\section*{Etch-rate ratio of amorphous and crystalline Ge: inferring the barrier fraction}

\subsection*{Model and conventions}

Ge is etched in HCl at one gas composition and pressure. Let $J_a$ and $J_c$ be the numbers of atoms removed per area and time from the amorphous and the crystalline phase. Premises:
\begin{itemize}
\item Removal is one-way: redeposition is left out of both rates.
\item Both phases have the same prefactor $J_0(T)$, which contains site density, attempt frequency and gas dependence.
\item The excess free energy per atom is $\Delta G=G_a-G_c=\Delta H-T\Delta S>0$, with $\Delta H$ and $\Delta S$ constant over the range of the data.
\item The activation free energies obey $g_a=g_c-\alpha\,\Delta G$, with constant $\alpha$.
\end{itemize}
With $J_i=J_0\,e^{-g_i/kT}$ the prefactor and $g_c$ cancel:
\begin{equation}
\frac{J_a}{J_c}=\exp\!\left(\frac{\alpha\,\Delta G}{kT}\right).
\end{equation}

Meaning of $\alpha$: the transition states lie at $G_i^\ddagger=G_i+g_i$, so
\begin{equation}
G_a^\ddagger-G_c^\ddagger=(1-\alpha)\,\Delta G .
\end{equation}
At $\alpha=0$ the rates are equal. At $\alpha=1$ both phases share one transition-state free energy, and the rate ratio becomes $e^{\Delta G/kT}$, which is the ratio of the activities of Ge in the two phases. Thermodynamics sets this activity ratio; its equality with the rate ratio rests on the kinetic condition $\alpha=1$.

\subsection*{Problem}

The following readings are made for this exercise and rounded as data are. The inferred parameters therefore belong to the model film.

\begin{center}
\begin{tabular}{ccc}
$\theta$ ($^\circ$C) & $J_a$ (nm$^{-2}$\,s$^{-1}$) & $J_c$ (nm$^{-2}$\,s$^{-1}$)\\ \hline
340 & 0.0552 & 0.0159\\
370 & 0.196 & 0.0601\\
400 & 0.609 & 0.200\\
430 & 1.76 & 0.601\\
460 & 4.61 & 1.66
\end{tabular}
\end{center}

Each rate has an independent relative standard uncertainty $u=0.5\,\%$, rounding included. Temperatures are taken as free of error. A separate calorimetric reading, also made up, gives $\Delta H=0.120$ eV per atom with standard uncertainty $\sigma_H=0.004$ eV.

Find $\alpha$, $\Delta S/k$ and $\Delta G$ at 400 $^\circ$C, with their uncertainties.

\subsection*{What the rates determine}

Put $x=1/kT$, $y=\ln(J_a/J_c)$ and $s=\Delta S/k$. Then
\begin{equation}
y=Ax-B,\qquad A=\alpha\,\Delta H,\qquad B=\alpha s .
\end{equation}
Replacing $\alpha$ by $q\alpha$ and $\Delta G$ by $\Delta G/q$ leaves every $y$ unchanged. Rate ratios alone thus fix the products $A$ and $B$; the calorimetric $\Delta H$ separates the factors:
\begin{equation}
\alpha=\frac{A}{\Delta H},\qquad s=\frac{B}{\alpha}=\frac{B\,\Delta H}{A}.
\end{equation}

\subsection*{Fit}

With $T=\theta/{}^\circ\mathrm{C}+273.15$ in kelvin, the reduced data are:

\begin{center}
\begin{tabular}{ccc}
$\theta$ ($^\circ$C) & $x$ (eV$^{-1}$) & $y$\\ \hline
340 & 18.926 & 1.2446\\
370 & 18.043 & 1.1821\\
400 & 17.239 & 1.1135\\
430 & 16.504 & 1.0745\\
460 & 15.828 & 1.0214
\end{tabular}
\end{center}

All $y_i$ have equal variance (shown below), so unweighted least squares applies. For $n=5$ points with means $\bar x,\bar y$:
\begin{equation}
A=\frac{\sum_i(x_i-\bar x)\,y_i}{S},\qquad S=\sum_i(x_i-\bar x)^2,\qquad B=A\bar x-\bar y .
\end{equation}
Result: $A=71.7$ meV and $B=0.114$. Hence
\begin{equation}
\alpha=0.598,\qquad s=0.191.
\end{equation}
At $\theta_0=400$ $^\circ$C, with $x_0=1/kT_0$,
\begin{equation}
\Delta G_0=\Delta H-kT_0\,s=108.9\ \text{meV per atom}.
\end{equation}

\subsection*{Errors in the data}

To first order, $\delta y=\delta J_a/J_a-\delta J_c/J_c$. Independence gives
\begin{equation}
\sigma^2=2u^2,\qquad \sigma=0.00707,
\end{equation}
the same for every point. The slope is a weighted sum of the $y_i$ with weights $w_i=(x_i-\bar x)/S$. Since $\sum_i w_i=0$ and $\sum_i w_i^2=1/S$,
\begin{equation}
\sigma_A^2=\frac{\sigma^2}{S},\qquad \sigma_{\bar y}^2=\frac{\sigma^2}{n},\qquad \mathrm{cov}(A,\bar y)=0 .
\end{equation}
Here $\sigma_A=2.9$ meV.

\textbf{Barrier fraction.} The calorimetric error is independent of the rate errors, so
\begin{equation}
\left(\frac{\sigma_\alpha}{\alpha}\right)^2=\left(\frac{\sigma_A}{A}\right)^2+\left(\frac{\sigma_H}{\Delta H}\right)^2,\qquad \sigma_\alpha=0.031.
\end{equation}
The slope contributes the larger term. The inferred $\alpha$ lies more than ten standard uncertainties below 1.

\textbf{Entropy.} $A$ and $B$ are correlated; $A$ and $\bar y$ are not. Therefore write $s=\Delta H(\bar x-\bar y/A)$ and differentiate:
\begin{equation}
\delta s=\frac{s}{\Delta H}\,\delta H-\frac{1}{\alpha}\,\delta\bar y+\frac{\bar y}{\alpha A}\,\delta A .
\end{equation}
Thus
\begin{equation}
\sigma_s^2=\left(\frac{s\,\sigma_H}{\Delta H}\right)^2+b^2,\qquad
b^2=\frac{1}{\alpha^2}\left[\frac{\sigma^2}{n}+\left(\frac{\bar y\,\sigma_A}{A}\right)^2\right],
\end{equation}
which gives $\sigma_s=0.076$. The slope term is the largest of the three.

\textbf{Excess free energy.} From $\Delta G_0=\Delta H-kT_0s$, the rate errors enter as $kT_0b$. The calorimetric error enters both terms together, with coefficient $1-kT_0s/\Delta H=\Delta G_0/\Delta H$:
\begin{equation}
\sigma_G^2=\left(\frac{\Delta G_0\,\sigma_H}{\Delta H}\right)^2+(kT_0b)^2,\qquad \sigma_G=5.7\ \text{meV}.
\end{equation}

\textbf{The product.} The barrier reduction is read from the fitted line and needs no calorimetry:
\begin{equation}
\alpha\,\Delta G_0=\frac{\bar y+A(x_0-\bar x)}{x_0},\qquad
\sigma_{\alpha G}=\frac{\sigma}{x_0}\sqrt{\frac1n+\frac{(x_0-\bar x)^2}{S}} .
\end{equation}
Its value is 65.1 meV with standard uncertainty 0.2 meV. Its relative uncertainty is less than a tenth of that of $\alpha$: errors in $\alpha$ and $\Delta G_0$ largely compensate in the product.

\subsection*{Checks on the premises}

\textbf{Residuals.} The sum $\chi^2=\sum_i(y_i-Ax_i+B)^2/\sigma^2$ is 2.2, below its expectation $n-2=3$.

\textbf{Unequal prefactors.} Let the amorphous prefactor be $r$ times the crystalline one, with $r$ independent of temperature. Then $y=Ax-\alpha s+\ln r$. The slope, and with it $\alpha$, is unchanged, while the entropy becomes
\begin{equation}
s_r=s+\frac{\ln r}{\alpha}.
\end{equation}
For an assumed $r=1.1$ the shift is 0.159, larger than $\sigma_s$. The entropy, and through it $\Delta G_0$, thus depends on the equal-prefactor premise; $\alpha$ requires a temperature-independent prefactor ratio.

\subsection*{Answer}

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard uncertainty\\ \hline
$\alpha$ & 0.60 & 0.03\\
$\Delta S/k$ per atom & 0.19 & 0.08\\
$\Delta G_0$ (meV per atom) & 109 & 6
\end{tabular}
\end{center}

At 400 $^\circ$C the fitted rate ratio is 3.07. With the same $\Delta G_0$ and $\alpha=1$ it would be 6.5.

How far does the rate ratio fall short of the activity ratio? The plot shows $y=\ln(J_a/J_c)$ against $x=1/kT$ for the readings and the fitted line, together with the line $\Delta G/kT$ that $\alpha=1$ would give with the same $\Delta H=0.120$ eV and $s=0.191$. The readings follow the fitted line, which at every temperature lies at the fraction $\alpha=0.598$ of the height between equal rates and the line for $\alpha=1$.

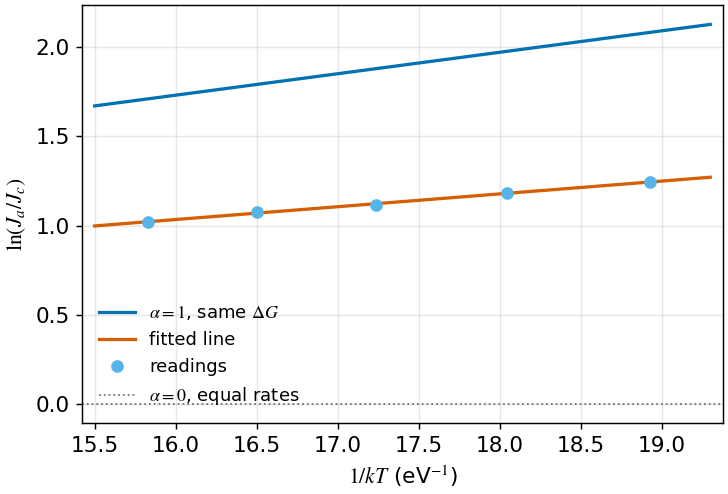

